SOLUTION KEY: PHASE ERROR AFTER A CHARGE STRIKE ON A LOOP FILTER

QUESTION (20 marks)

A ring oscillator is held in lock by a second-order type-II phase-locked loop. Its loop filter is a resistor R in series with an integrating capacitor C. At t = 0 an ionising particle places a positive charge Q on C. The loop is designed for critical damping. Its natural angular frequency ωₙ and the charge Q are unknown.

The following values are made up for this exercise and rounded as data are. The phase error φ is the oscillator phase minus the reference phase, in radians, referred to the oscillator output.

Reading 1: t₁ = 80 ns, φ₁ = 0.58 rad
Reading 2: t₂ = 400 ns, φ₂ = 0.39 rad
Reading 3: t₃ = 200 ns, φ₃ = 0.69 rad

Each phase reading has a standard error of 0.01 rad, rounding included. The instant of the strike is known with a standard error of 2 ns, which shifts all three times together. Separate calibrations give the oscillator gain K = 6 rad/(ns V) with a standard error of 3 %, and C = 50 pF with a standard error of 2 %. All these errors are independent.

(a) Derive φ(t), its peak value and the time of the peak. (5 marks)
(b) Infer ωₙ, Q and the peak phase error from readings 1 and 2. Find R and the detector constant. (5 marks)
(c) Use reading 3 to test the assumption of critical damping. (4 marks)
(d) Derive how the errors in the data carry through to the results of (b). (6 marks)

SOLUTION

(a) The phase error

Premises: the charge arrives instantaneously, the reference is undisturbed, and the oscillator frequency is linear in the control voltage. The detector is described by its averaged output current, −K_d φ, with K_d in A/rad. A feedback divider, if present, is contained in K_d.

Let v be the departure of the capacitor voltage from its locked value. The control voltage departs from its locked value by v plus the drop across R, so for t > 0

dφ/dt = K (v − R K_d φ)
C dv/dt = −K_d φ.    [1 mark]

Differentiating the first equation and inserting the second gives

d²φ/dt² + K R K_d dφ/dt + (K K_d/C) φ = 0.

With damping ratio ζ, the standard form defines

ωₙ² = K K_d/C,  2ζωₙ = K R K_d.    [1 mark]

The strike sets v(0⁺) = Q/C. The phase cannot jump, because the charge is placed directly on C and no impulse of current passes through R. Hence φ(0⁺) = 0 and dφ/dt(0⁺) = KQ/C. For ζ = 1 the solution is

φ(t) = A t exp(−ωₙt),  A = KQ/C.    [1 mark]

Its derivative, A(1 − ωₙt) exp(−ωₙt), is positive before t = 1/ωₙ and negative after it. The peak therefore lies at

tₚ = 1/ωₙ,  φₚ = KQ/(e C ωₙ),    [2 marks]

where e is the base of natural logarithms.

(b) Inference from two readings

Dividing φ by t leaves a pure exponential. With u = ln(φ/t), where φ/t is expressed in a fixed unit,

u = ln A − ωₙt.

This is a straight line in t. Two readings fix its slope and its intercept:

ωₙ = (u₁ − u₂)/(t₂ − t₁) = ln[φ₁t₂/(φ₂t₁)]/(t₂ − t₁)
ln A = (t₂u₁ − t₁u₂)/(t₂ − t₁).    [2 marks]

The argument of the logarithm is 7.44, and the interval is 320 ns. Therefore

ωₙ = 6.27 rad/µs, or ωₙ/2π = 0.998 MHz
tₚ = 159 ns.

The intercept gives A = 12.0 rad/µs. The voltage step on the capacitor is A/K = 2.00 mV, so

Q = CA/K = 99.8 fC.

The peak phase error is

φₚ = A/(eωₙ) = 0.702 rad.    [2 marks]

The definitions in (a), with ζ = 1, give the two remaining parameters:

R = 2/(ωₙC) = 6.38 kΩ
K_d = Cωₙ²/K = 0.328 µA/rad.    [1 mark]

(c) Test of critical damping

The line through readings 1 and 2 predicts at t₃

u₃ = w₁u₁ + w₂u₂,
w₁ = (t₂ − t₃)/(t₂ − t₁) = 0.625,  w₂ = (t₃ − t₁)/(t₂ − t₁) = 0.375.

This corresponds to a phase error of 0.683 rad, against the reading of 0.69 rad. The residual r, measured minus predicted u₃, is 0.0097.    [1 mark]

A small relative error in φ equals the error in ln φ to first order. With s the standard error of a phase reading and sᵢ = s/φᵢ, the reading errors alone give r the standard error

√(s₃² + w₁²s₁² + w₂²s₂²) = 0.020.

The residual is smaller than this, so the readings give no ground to reject critical damping.    [1 mark]

The phase error φ is plotted against the time t after the strike, for critical damping with the values A = 12.0 rad/µs and ωₙ = 6.27 rad/µs inferred in (b). The curve passes through readings 1 and 2 by construction. Reading 3, which was not used to fix it, lies close to the curve shortly after the peak.

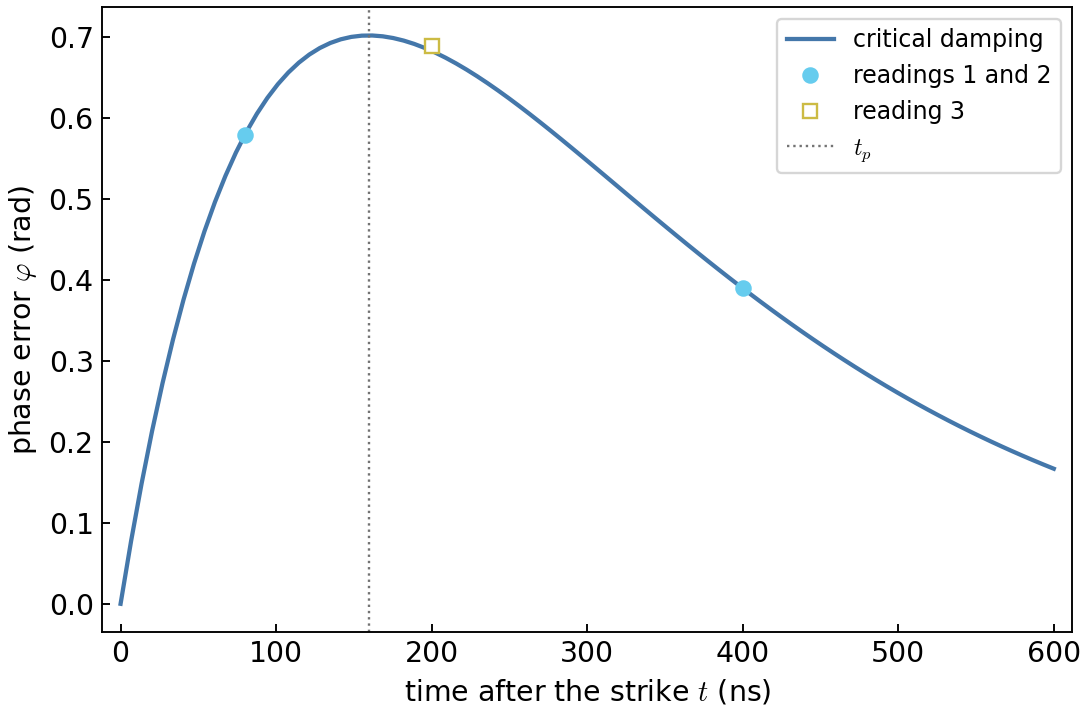

The sign of r tells which departure from ζ = 1 would produce it. For ζ > 1 the solution with the same initial values is

φ = A exp(−ζωₙt) sinh(μt)/μ,  μ = ωₙ√(ζ² − 1).

Write x = μt. Apart from a term linear in t and a constant, u is then ln(sinh x/x), whose second derivative with respect to x is

1/x² − 1/sinh²x > 0,

because sinh x > x for x > 0. The curve is convex, so its middle point lies below the chord and r is negative. For ζ < 1, sinh is replaced by sin and μ by ωₙ√(1 − ζ²). The second derivative becomes 1/x² − 1/sin²x, which is negative for 0 < x < π. The curve is concave there and r is positive. Without reading or timing errors, r = 0 at critical damping, because u is then linear in t.    [2 marks]

(d) Propagation of errors

All propagation is to first order, and critical damping is retained.

Phase readings. An error in φᵢ changes uᵢ by δuᵢ = δφᵢ/φᵢ. The relative standard errors are s₁ = 1.72 % and s₂ = 2.56 %. From the formulas in (b),

δωₙ/ωₙ = tₚ(δu₁ − δu₂)/(t₂ − t₁)
δA/A = (t₂δu₁ − t₁δu₂)/(t₂ − t₁).

Since ln φₚ = ln A − 1 − ln ωₙ, subtracting the first line from the second gives

δφₚ/φₚ = [(t₂ − tₚ)δu₁ + (tₚ − t₁)δu₂]/(t₂ − t₁).    [2 marks]

The coefficients in the last line are the weights of linear interpolation to the time tₚ. Here t₁ < tₚ < t₂, so both are positive, and they sum to 1. The relative standard error of φₚ from the readings therefore cannot exceed the larger of s₁ and s₂. The independent errors δu₁ and δu₂ combine in quadrature:

ωₙ: 1.54 %
A: 2.25 %
φₚ: 1.44 %.    [1 mark]

Combining the errors of A and ωₙ as if they were independent would give 2.73 % for φₚ. This is wrong, because both come from the same two readings. Their errors have a positive covariance, which partly cancels in the quotient A/ωₙ.

Instant of the strike. Suppose that every elapsed time must be raised by δ. Then u₁ changes by −δ/t₁ and u₂ by −δ/t₂, while t₂ − t₁ is unchanged. The slope formula gives

δωₙ = −δ/(t₁t₂).

Using ln A = u₁ + ωₙt₁, in which t₁ also changes by δ,

δA/A = δ(ωₙ − 1/t₁ − 1/t₂).

Subtracting δωₙ/ωₙ gives a product:

δφₚ/φₚ = δ(ωₙt₁ − 1)(ωₙt₂ − 1)/(ωₙt₁t₂).    [1 mark]

The inferred peak is thus insensitive to the timing error, to first order, if one of the two readings is taken at tₚ. For the stated timing error the contributions are

ωₙ: 0.997 %
A: 1.75 %
φₚ: 0.749 %.

Calibrations. Neither ωₙ nor φₚ depends on the calibrated values of K and C: the readings determine A directly, and φₚ = A/(eωₙ). The charge does depend on them, through Q = CA/K:

(σ_Q/Q)² = (σ_A/A)² + (σ_C/C)² + (σ_K/K)².

Here σ denotes a standard error, and σ_A contains the reading and timing contributions. The largest single contribution to the error of Q is the 3 % of the oscillator gain.    [1 mark]

For R = 2/(ωₙC) the relative errors of ωₙ and C add in quadrature. For K_d = Cωₙ²/K the relative error of ωₙ enters twice over:

(σ_R/R)² = (σ_ω/ωₙ)² + (σ_C/C)²
(σ_Kd/K_d)² = 4(σ_ω/ωₙ)² + (σ_C/C)² + (σ_K/K)².

Final answers, with standard errors:

ωₙ/2π = 0.998 ± 0.018 MHz
tₚ = 159.5 ± 2.9 ns
Q = 99.8 ± 4.6 fC
φₚ = 0.702 ± 0.011 rad
R = 6.38 ± 0.17 kΩ
K_d = 0.328 ± 0.017 µA/rad    [1 mark]